# The normal-ordered exponential of $a^\dagger a$: a wrong attempt and its repair

**Conventions.** One mode has $\hat n=a^\dagger a$ and number states $|m\rangle$. For a boson, $aa^\dagger-a^\dagger a=1$ and $m=0,1,2,\dots$ For a fermion, $aa^\dagger+a^\dagger a=1$, $a^2=0$ and $m=0,1$. The symbol $N[\dots]$ acts on a product *as written*: it moves every $a^\dagger$ to the left of every $a$, supplies a minus sign for each exchange of two fermion factors, and adds nothing. On sums and power series it acts term by term. The mode is a boson unless a fermion is named.

**The quantity to be calculated.** Take $H=\hbar\omega\hat n$, with energy counted from the ground state. Free evolution is then $U=e^{-i\theta\hat n}$ with $\theta=\omega t$. The initial state is the coherent state

$$|\alpha\rangle=e^{-\bar n/2}\sum_{m=0}^\infty\frac{\alpha^m}{\sqrt{m!}}|m\rangle,\qquad \bar n=|\alpha|^2 .$$

We want the return amplitude $A=\langle\alpha|U|\alpha\rangle$ and the return probability $P=|A|^2$. Since $a|\alpha\rangle=\alpha|\alpha\rangle$, the expectation value of a normal-ordered expression follows from replacing $a$ by $\alpha$ and $a^\dagger$ by $\alpha^*$:

$$\langle\alpha|N[e^{\mu a^\dagger a}]|\alpha\rangle=e^{\mu\bar n}.\tag{1}$$

It remains to write $e^{\lambda\hat n}$ in normal order.

## The wrong attempt

**Expanding and commuting (wrong).** Begin with the series

$$N[e^{\lambda a^\dagger a}]=\sum_{k=0}^\infty\frac{\lambda^k}{k!}N[(a^\dagger a)^k].\tag{W1}$$

Use the commutator inside the bracket until the contents are in normal order, then remove the symbol. For $k=2$ this reads

$$N[a^\dagger a\,a^\dagger a]\overset{\text{wrong}}{=}N[a^\dagger(a^\dagger a+1)a]=a^{\dagger2}a^2+a^\dagger a=\hat n^2.\tag{W2}$$

The same procedure turns each $N[(a^\dagger a)^k]$ into $\hat n^k$, and the series sums to

$$e^{\lambda\hat n}\overset{\text{wrong}}{=}N[e^{\lambda a^\dagger a}].\tag{W3}$$

**The wrong answer.** Put $\lambda=-i\theta$ and apply (1):

$$A_{\rm w}=e^{-i\theta\bar n},\qquad P_{\rm w}=1\quad\text{for all }t.\tag{W4}$$

## The symptom

**An oscillator that stands still.** A return probability of 1 means that the state has changed by a phase factor at most, so that all expectation values are constant. The Heisenberg equation $\dot a=-i\omega a$, however, gives $\langle a\rangle=\alpha e^{-i\theta}$. For $\alpha\neq0$ the two statements contradict each other.

**A test on one quantum.** Apply both sides of (W3) to $|1\rangle$. The left side gives $e^\lambda|1\rangle$. On the right, every term with $k\ge2$ has at least two annihilators at its right end and gives zero, leaving $(1+\lambda)|1\rangle$. For $\lambda=-i\theta$ the squared norm would be $1+\theta^2$, which violates unitarity. For $\lambda\to-\infty$ the left side vanishes while the right side diverges.

## The faulty line

**The first equality of (W2).** Line (W1) is the definition of $N$ on a series. The fault is the use of $aa^\dagger=a^\dagger a+1$ under the symbol. Two expressions that are equal as operators can have different normal-ordered forms:

$$N[aa^\dagger]=a^\dagger a,\qquad N[a^\dagger a+1]=a^\dagger a+1 .$$

Allowing the substitution would therefore prove $0=1$. Under $N$, boson factors commute and fermion factors anticommute. The canonical relations become available after the symbol has been removed.

**What the slip adds.** The correct line is

$$N[(a^\dagger a)^2]=a^{\dagger2}a^2=\hat n^2-\hat n .\tag{2}$$

Line (W2) has a surplus $\hat n$, which is the single-contraction term of Wick's theorem for $a^\dagger a\,a^\dagger a$. The two sides of (W3) thus agree through first order in $\lambda$ and differ by $\lambda^2\hat n/2$ at second order.

## The mended derivation

**Remove the symbol first.** Keep the coefficient $\mu$ in the exponent free. By definition $N[(a^\dagger a)^k]=a^{\dagger k}a^k$. Repeated use of $a|m\rangle=\sqrt m\,|m-1\rangle$ and $a^\dagger|m-1\rangle=\sqrt m\,|m\rangle$ gives

$$a^{\dagger k}a^k|m\rangle=\frac{m!}{(m-k)!}|m\rangle\quad(k\le m),$$

and zero for $k>m$. The series terminates on each number state, and the binomial theorem sums it:

$$N[e^{\mu a^\dagger a}]|m\rangle=\sum_{k=0}^m\binom mk\mu^k|m\rangle=(1+\mu)^m|m\rangle.\tag{3}$$

**The fermion case.** Terms with $k\ge2$ contain $a^2=0$, whatever sign the reordering supplies. Hence $N[e^{\mu a^\dagger a}]=1+\mu\hat n$. Its eigenvalues are $1$ and $1+\mu$, so (3) holds for both fermion states.

**Match the eigenvalues.** The operator $e^{\lambda\hat n}$ has eigenvalues $(e^\lambda)^m$. They agree with (3) for every $m$ when $1+\mu=e^\lambda$. For a boson or a fermion mode,

$$\boxed{e^{\lambda a^\dagger a}=N\big[e^{(e^\lambda-1)a^\dagger a}\big]}\tag{4}$$

This holds for any complex $\lambda$ on finite combinations of number states. It extends to boson coherent states, because the partial sums in (3) are bounded by $(1+|\mu|)^m$, and $(1+|\mu|)^m|\alpha|^m/\sqrt{m!}$ is square-summable. The slip amounts to replacing $e^\lambda-1$ by $\lambda$.

**The vacuum projector.** For real $\lambda<0$, the operator $e^{\lambda\hat n}-|0\rangle\langle0|$ has eigenvalue $0$ on the vacuum and $e^{\lambda m}$ for $m\ge1$. Its norm is $e^\lambda$, which vanishes as $\lambda\to-\infty$. In that limit $\mu\to-1$, and (3) is a polynomial in $\mu$, so for both kinds of mode

$$\boxed{|0\rangle\langle0|=N[e^{-a^\dagger a}]}\tag{5}$$

The faulty rule would turn the right side into $e^{-\hat n}$. That operator has eigenvalue 0.368 on $|1\rangle$ and is not a projector.

**The boson number projectors.** Differentiate (3) $n$ times with respect to $\mu$. Each derivative brings down one factor $a^\dagger a$ inside the symbol:

$$N[(a^\dagger a)^ne^{\mu a^\dagger a}]|m\rangle=\frac{m!}{(m-n)!}(1+\mu)^{m-n}|m\rangle\quad(m\ge n).$$

The result is zero for $m<n$. At $\mu=-1$ it also vanishes for $m>n$, while $m=n$ gives the factor $n!$. Therefore

$$\boxed{|n\rangle\langle n|=\frac1{n!}N[(a^\dagger a)^ne^{-a^\dagger a}]}\tag{6}$$

In a coherent state, (6) gives the Poisson weights $\bar n^ne^{-\bar n}/n!$ by the replacement rule that led to (1).

## The size of the error for a coherent phonon

**The model.** Let one undamped harmonic mode stand for the $A_{1g}$ phonon of a bismuth film. Assume a frequency $\omega/2\pi$ of 2.9 THz and a mean phonon number $\bar n$ of 4, with $\alpha$ real and positive. All numbers below belong to this model. The quantum $\hbar\omega$ is 12.0 meV and the period is 345 fs.

**The correct return probability.** Equations (4) and (1) give

$$A=\exp[\bar n(e^{-i\theta}-1)],\qquad P=\exp[-4\bar n\sin^2(\theta/2)].\tag{7}$$

Expanding $U$ directly gives $P=1-\theta^2(\langle\hat n^2\rangle-\langle\hat n\rangle^2)+O(\theta^4)$. By (2), $\langle\hat n^2\rangle=\bar n^2+\bar n$, so $P=1-\bar n\theta^2+O(\theta^4)$, in agreement with (7). Line (W2) identifies $\langle\hat n^2\rangle$ with the normal-ordered value $\bar n^2$. It erases the number variance, which is what makes $P$ fall.

**The state produced by the wrong operator.** By (3), the supposed evolution operator is $U_{\rm w}=N[e^{-i\theta a^\dagger a}]=(1-i\theta)^{\hat n}$. The number-state expansion of $|\alpha\rangle$ gives, for any complex $z$,

$$z^{\hat n}|\alpha\rangle=e^{\bar n(|z|^2-1)/2}|z\alpha\rangle .$$

The true value $z=e^{-i\theta}$ keeps the norm and moves the amplitude on a circle. The wrong value $z=1-i\theta$ moves it along the tangent and raises the squared norm to $S_{\rm w}=e^{\bar n\theta^2}$.

For the displacement $Q=\langle a+a^\dagger\rangle$, taken in the normalised state, $Q=2\alpha\,\mathrm{Re}\,z$. The true motion is $Q/Q_0=\cos\theta$ with $Q_0=2\alpha$, whereas the wrong operator leaves $Q/Q_0=1$.

| $\theta$ | $t$ (fs) | $P$ (wrong value: 1) | $Q/Q_0$ (wrong value: 1) | $S_{\rm w}$ (correct value: 1) |
|---|---|---|---|---|
| $\pi/8$ | 21.6 | 0.544 | 0.924 | 1.85 |
| $\pi/4$ | 43.1 | 0.0960 | 0.707 | 11.8 |
| $\pi/2$ | 86.2 | 3.35 × 10⁻⁴ | 0 | 1.93 × 10⁴ |
| $\pi$ | 172 | 1.13 × 10⁻⁷ | −1 | 1.40 × 10¹⁷ |

**How soon and how far it goes wrong.** For $\bar n\ge(\ln2)/4$, equation (7) first reaches $P=1/2$ at

$$t_{1/2}=\frac2\omega\arcsin\sqrt{\frac{\ln2}{4\bar n}} .$$

In the model, (W4) is thus too large by a factor of 2 after 23.0 fs. The ratio $P_{\rm w}/P$ peaks at half a period, where it equals $e^{4\bar n}$, or 8.89 × 10⁶. At that instant the wrong displacement has the correct magnitude and the opposite sign.

The return probability (7) is plotted on a logarithmic scale over the first half period, at $\omega/2\pi$ = 2.9 THz, for the model value $\bar n$ = 4 and for two smaller mean phonon numbers. Each curve starts tangent to the wrong result $P_{\rm w}=1$ and falls to its minimum $e^{-4\bar n}$ at 172 fs. On this scale the gap between the wrong and the correct result is proportional to $\bar n$, the number variance that line (W2) erases.

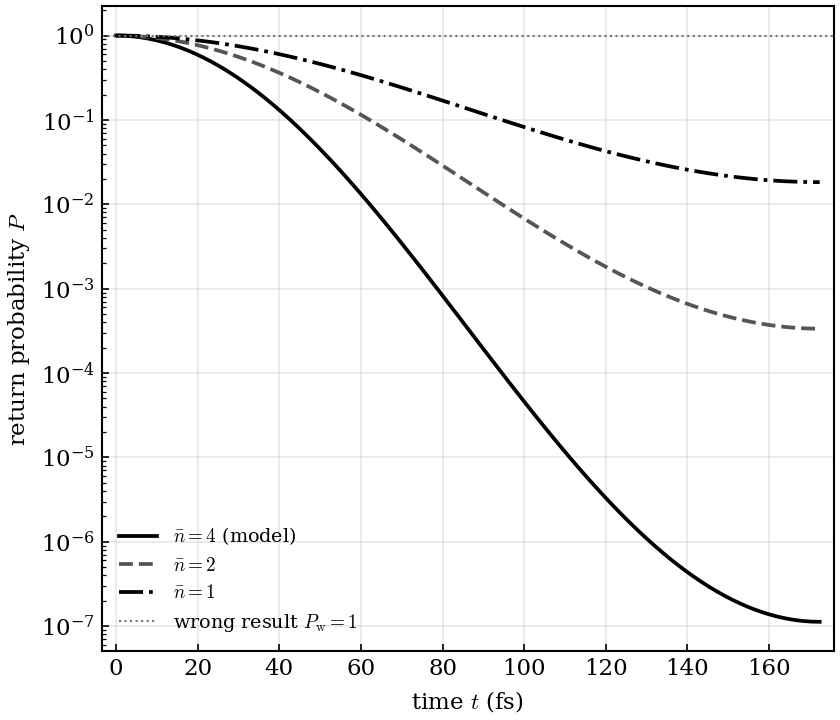

